APPENDIX. PRECURSOR CONSUMPTION AND MATERIAL UTILISATION FOR A TARGET FILM

A. Statement of the result

A film of thickness H is to be deposited on a true area S by atomic layer deposition. The film has mass density ρ. Its formula unit has mass M_f and contains z metal atoms. One precursor molecule has mass M_p and contains q atoms of the same metal. The precursor mass needed for the film is at least

m = ρ H S z M_p / (q M_f).

If the film grows by g per cycle (the growth per cycle, GPC) and each cycle delivers a precursor mass m_d, the utilisation over H/g cycles is

U = m g / (H m_d).

The derivation counts metal atoms, first in the film and then in the delivered vapour. It then treats whole cycles, a slow start, growth on chamber walls and incomplete doses.

B. Conventions and premises

M_f and M_p are masses of one formula unit and one molecule. Molar masses may replace both, because the same factor, the Avogadro constant, then multiplies numerator and denominator of M_p/M_f.

The true area S is measured along the coated surface. A flat facet tilted by an angle β against the base plane, with projected area A, contributes A/cos β. The thickness H is measured along the local surface normal.

The delivered mass m_d is the precursor mass that passes the dosing valve in one cycle. It includes molecules that later leave through the exhaust.

Utilisation is the metal contained in the target film divided by the metal delivered to the chamber. Film on chamber walls does not count as target film.

The premises are as follows.

P1. The film is uniform in thickness, density and composition.

P2. The coated surface is flat, and the film is bounded at its perimeter by planes normal to the surface.

P3. All metal in the target film comes from precursor delivered during the run. Neither the substrate nor older wall deposits supply metal.

P4. The precursor is pure, and each of its molecules carries q metal atoms.

P5. Each cycle delivers the same mass m_d and, until Section F, adds the same thickness g.

C. From thickness to the number of metal atoms

By P2, a layer between the heights t and t + dt above the surface has volume S dt. Integration from 0 to H gives the film volume

V = H S.   (1)

By P1, the film mass is ρV. Division by the mass of one formula unit gives the number of units, and each unit holds z metal atoms. The film therefore contains

n_film = z ρ H S / M_f   (2)

metal atoms. The ratio ν = ρ/M_f is the number of formula units per volume, so that n_film = z ν H S. For a film with the density of the perfect crystal, ν equals the number of formula units in a unit cell divided by the cell volume.

Flatness enters through equation (1). Its role is seen in a cylindrical hole of radius R and length L, coated on its side wall, with H ≤ R. The growth front at distance t from the wall has radius R − t, and hence

V = ∫₀ᴴ 2π(R − t)L dt = 2πRLH − πLH² = H S [1 − H/(2R)],   (3)

where S = 2πRL. The inner layers have a smaller circumference than the wall, which lowers the volume below HS. For such a surface the volume V from equation (3) replaces the product HS in equation (2). The relative correction H/(2R) vanishes as R grows at fixed H, which recovers equation (1).

D. The least precursor mass

Let n_p be the number of precursor molecules delivered during the whole run. By P4 they carry q n_p metal atoms. Metal atoms are conserved in chemical reactions, so each delivered atom ends either in the target film or elsewhere: on a wall, in the exhaust or in the residual gas. Let n_else ≥ 0 be the number of delivered atoms that end elsewhere. With P3,

q n_p = n_film + n_else.   (4)

Since n_else cannot be negative, n_p ≥ n_film/q. Multiplication by M_p turns this bound on the number of molecules into a bound on the delivered mass:

M_p n_p ≥ M_p n_film / q.

Insertion of equation (2) gives the least mass

m = ρ H S z M_p / (q M_f).   (5)

The bound is attained when n_else = 0, that is, when every delivered metal atom ends in the target film.

Two changes of bookkeeping test the form of equation (5). If the precursor is counted as dimers, q and M_p both double and m is unchanged. If the formula unit of the film is written twice as large, z and M_f both double and m is again unchanged. The required mass thus depends on the material, not on how its units are grouped.

The ligands enter through M_p. They are part of the mass that must be supplied, although they need not remain in the film. The ratio of least precursor mass to film mass is

m/(ρHS) = z M_p/(q M_f).   (6)

A second yield, film mass divided by delivered precursor mass, equals U q M_f/(z M_p). It differs from U whenever the ratio in equation (6) differs from one, so a quoted yield must state which definition it uses.

E. Cycles and utilisation

By P5, N cycles add the thickness N g. The target thickness corresponds to

N = H/g   (7)

cycles, taken for the moment as a real number. They deliver the mass N m_d = H m_d/g. Delivered metal is proportional to delivered precursor mass by P4, and the metal in the film corresponds to the precursor mass m. The utilisation is therefore

U = m/(N m_d) = m g/(H m_d).   (8)

Insertion of equation (5) cancels H:

U = ρ g S z M_p/(q M_f m_d).   (9)

Under constant growth, the utilisation is the same for a thin and a thick film. The numerator of U,

m_c = ρ g S z M_p/(q M_f),   (10)

is the precursor mass whose metal is retained on the target in one cycle. Equation (4), applied to the whole run, gives U ≤ 1 and thus m_d ≥ m_c. A stated pair of g and m_d that violates this inequality contradicts at least one premise.

If the surface reaction is saturated, a larger dose leaves g unchanged. Equation (9) then gives U ∝ 1/m_d: doubling the dose halves the utilisation.

A run consists of whole cycles. The smallest whole number that reaches the target is N_w = ⌈H/g⌉, where the brackets denote rounding up. If the film is credited with its target thickness H and the excess N_w g − H is not credited, the utilisation becomes

U_w = m/(N_w m_d) = U (H/g)/N_w.   (11)

From H/g ≤ N_w < H/g + 1 it follows that

U/(1 + g/H) < U_w ≤ U.   (12)

The loss by rounding is therefore bounded by the ratio of one cycle's growth to the target thickness.

F. A slow start

Premise P5 is now relaxed: the growth in cycle n is g_n, while m_d stays constant. The thickness after N cycles is the sum of the g_n, and the utilisation is

U_N = [ρ S z M_p/(q M_f m_d)] (1/N) Σ g_n.   (13)

Equation (9) thus keeps its form if g is read as the mean growth per cycle over the run. The growth per cycle late in the run may not be substituted for this mean without a further premise.

As a model of delayed nucleation, let g_n = g(1 − rⁿ), with 0 < r < 1 and n = 1, 2, …, N. Uniformity of the final film, P1, is retained. The geometric sum r + r² + … + rᴺ equals r(1 − rᴺ)/(1 − r), so

H_N = g [N − r(1 − rᴺ)/(1 − r)].   (14)

The subtracted term is the number of steady cycles' growth lost at the start. It is smaller than r/(1 − r) for every N. Division by Ng gives

U_N/U = 1 − r(1 − rᴺ)/[N(1 − r)],   (15)

where U is the value for steady growth g. Since the loss is bounded while N increases, this ratio tends to one for long runs. A slow start thus makes the utilisation depend on thickness, although the least mass in equation (5) does not change for a given final film.

G. Growth on other surfaces

Let surfaces other than the target have the total area S_w. Suppose that the same film grows on them with the same g. In each cycle they retain the metal of a precursor mass m_c S_w/S, by equation (10) with S_w in place of S. The metal retained on all surfaces cannot exceed the metal delivered over the run, and the cycles are alike. Hence

m_d ≥ m_c (1 + S_w/S).   (16)

Since U = m_c/m_d,

U ≤ S/(S + S_w).   (17)

This bound is stricter than U ≤ 1 whenever S_w > 0. It follows from the areas and does not involve the precursor mass or the film density.

The delivered metal divides into three shares:

target film: U,
film on other surfaces: U S_w/S,
remainder: 1 − U(1 + S_w/S).   (18)

The remainder covers metal that is retained on neither set of surfaces. Reducing the dose can lower this remainder while saturation is maintained. It cannot raise U above the bound in equation (17).

If k equal panels, each of area S, share the chamber and S_w is unchanged, the bound becomes B_k = kS/(kS + S_w). One further panel changes it by

B_{k+1} − B_k = S S_w/{[(k + 1)S + S_w][kS + S_w]},   (19)

which is positive for S_w > 0. A larger load therefore raises the attainable utilisation, and each added panel raises it by less than the preceding one, because both factors in the denominator increase with k.

H. Dose and approach to saturation

The relation between g and m_d can be derived for a simple uptake model. Let y be the precursor mass delivered so far within one dose, and let θ(y) be the fraction of reactive sites on the target that have been consumed. The model assumes that all target sites see the same gas, that the coreactant restores θ = 0 before each precursor dose, and that the metal bound in a dose remains in the film. A newly delivered molecule is retained on the target with probability u₀(1 − θ), where u₀ is constant and 0 < u₀ ≤ 1.

Let g_s be the growth per cycle at full saturation, and let m_s be the value of m_c for g = g_s. An increase dθ then retains the precursor mass m_s dθ. Equating it to the retained part of the delivered mass dy gives

m_s dθ/dy = u₀(1 − θ).   (20)

Separation of variables and θ(0) = 0 give −ln(1 − θ) = u₀y/m_s, or

θ = 1 − exp(−u₀y/m_s).   (21)

At the end of the dose y = m_d. With the scaled dose x = u₀m_d/m_s, the growth per cycle is g = g_s(1 − e⁻ˣ). Equation (9) then becomes

U = m_s θ/m_d = u₀(1 − e⁻ˣ)/x.   (22)

For x → 0 the ratio (1 − e⁻ˣ)/x tends to one and U tends to u₀. Differentiation gives

dU/dx = u₀[(1 + x)e⁻ˣ − 1]/x².   (23)

For x > 0 the exponential series gives eˣ > 1 + x, so the bracket is negative. Within this model, utilisation falls with every increase of the dose, before saturation as well as after it.

The number of cycles moves in the opposite sense to the delivered mass per cycle:

N = H/[g_s(1 − e⁻ˣ)].   (24)

The total delivered mass is

N m_d = m/U = (m/u₀) x/(1 − e⁻ˣ).   (25)

A smaller dose therefore saves precursor but requires more cycles. If a coverage θ is prescribed at the end of each dose, then x = −ln(1 − θ) and

U = u₀θ/[−ln(1 − θ)].   (26)

Equation (26) states the precursor cost of saturation: as θ approaches one, the logarithm grows without bound and U tends to zero.

The plot below shows the coverage θ = g/g_s at the end of a dose and the relative utilisation U/u₀ against the scaled dose x, with u₀ and m_s held constant. The coverage levels off while the utilisation keeps falling: from x = 3 to x = 5, θ rises only from 0.950 to 0.993, whereas U/u₀ drops from 0.317 to 0.199.

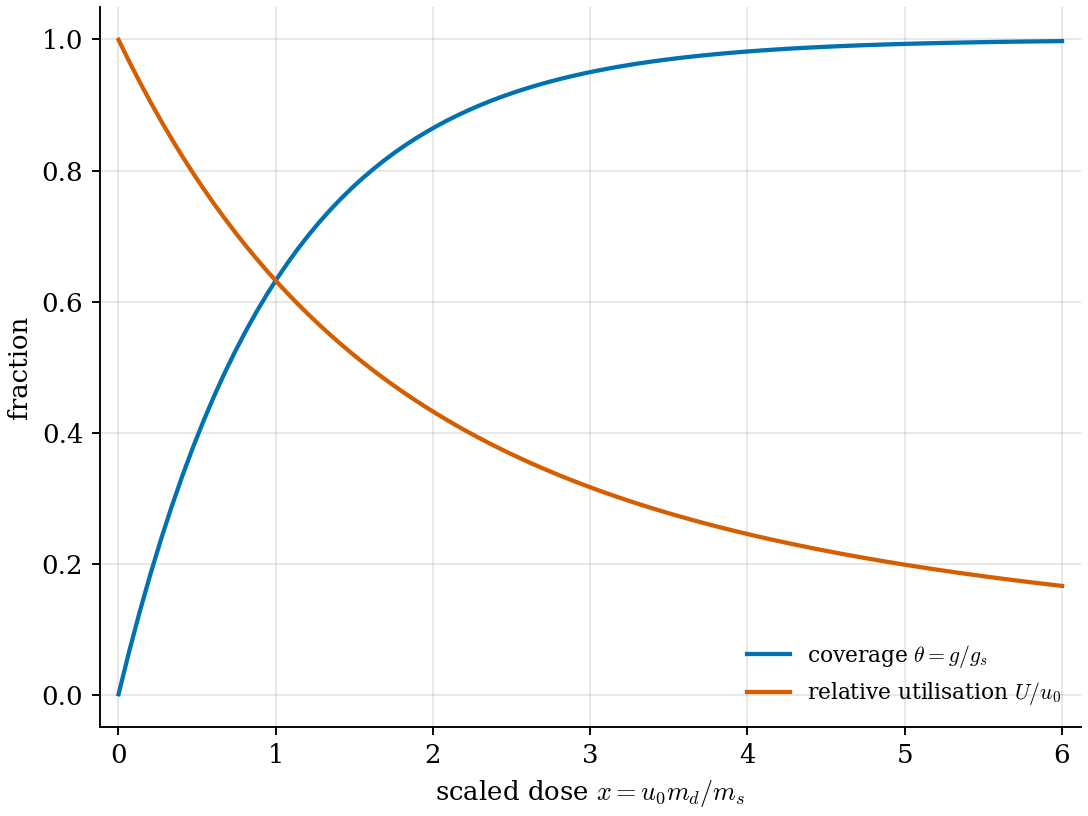

I. Illustration: zinc oxide on a glass panel

A ZnO film with H = 50 nm is to be grown from diethylzinc, Zn(C₂H₅)₂, on one flat face of a glass panel. The face measures 500 mm by 400 mm, so S = 0.200 m². With water as coreactant, the overall reaction is

Zn(C₂H₅)₂ + H₂O → ZnO + 2 C₂H₆.

One zinc atom per precursor molecule and one per formula unit give q = z = 1.

The atomic masses used are 65.38 amu for Zn, 15.999 amu for O, 12.011 amu for C and 1.008 amu for H. They give M_f = 81.379 amu and M_p = 123.504 amu.

The film is assumed to have the density of the wurtzite crystal. The compiled room-temperature lattice constants are a = 3.25 Å and c = 5.207 Å (listed by arXiv:1206.3780). The base of the hexagonal cell is a rhombus with sides a and an angle of 120°, so the cell volume is

V_c = (√3/2)a²c = 47.6 Å³.

The wurtzite cell contains two formula units. The density is therefore

ρ = 2M_f/V_c = 5.67 g/cm³.

Equation (5) gives the least precursor mass:

m = ρHS M_p/M_f = 86.1 mg.

The film itself has a mass of 56.7 mg. The larger precursor mass reflects the two ethyl groups, which together are heavier than the oxygen atom that takes their place in the formula unit.

The growth per cycle is assumed to be g = 0.18 nm from the first cycle on, and the delivered mass is assumed to be m_d = 2 mg per cycle. Equation (7) gives H/g = 277.8. Equation (10) gives m_c = 0.310 mg retained on the panel per cycle, which is less than m_d, as required. The utilisation from equation (8) is

U = m g/(H m_d) = 15.50 %.

In whole cycles, the run needs N_w = 278 cycles, reaches a thickness of 50.04 nm and delivers 556 mg of diethylzinc. Crediting the target thickness, equation (11) gives U_w = 15.49 %.

Finally, let the other coated surfaces of the chamber have an assumed area S_w = 0.5 m² and the same growth per cycle. Equation (17) limits the utilisation to 28.6 %. By equation (18), the delivered zinc divides into 15.5 % in the panel's film, 38.8 % in the film on the other surfaces and 45.7 % in the remainder. For this model chamber, a dose trimmed at constant growth could raise the utilisation up to the area bound; a further increase would require a larger panel load or a smaller coated wall area.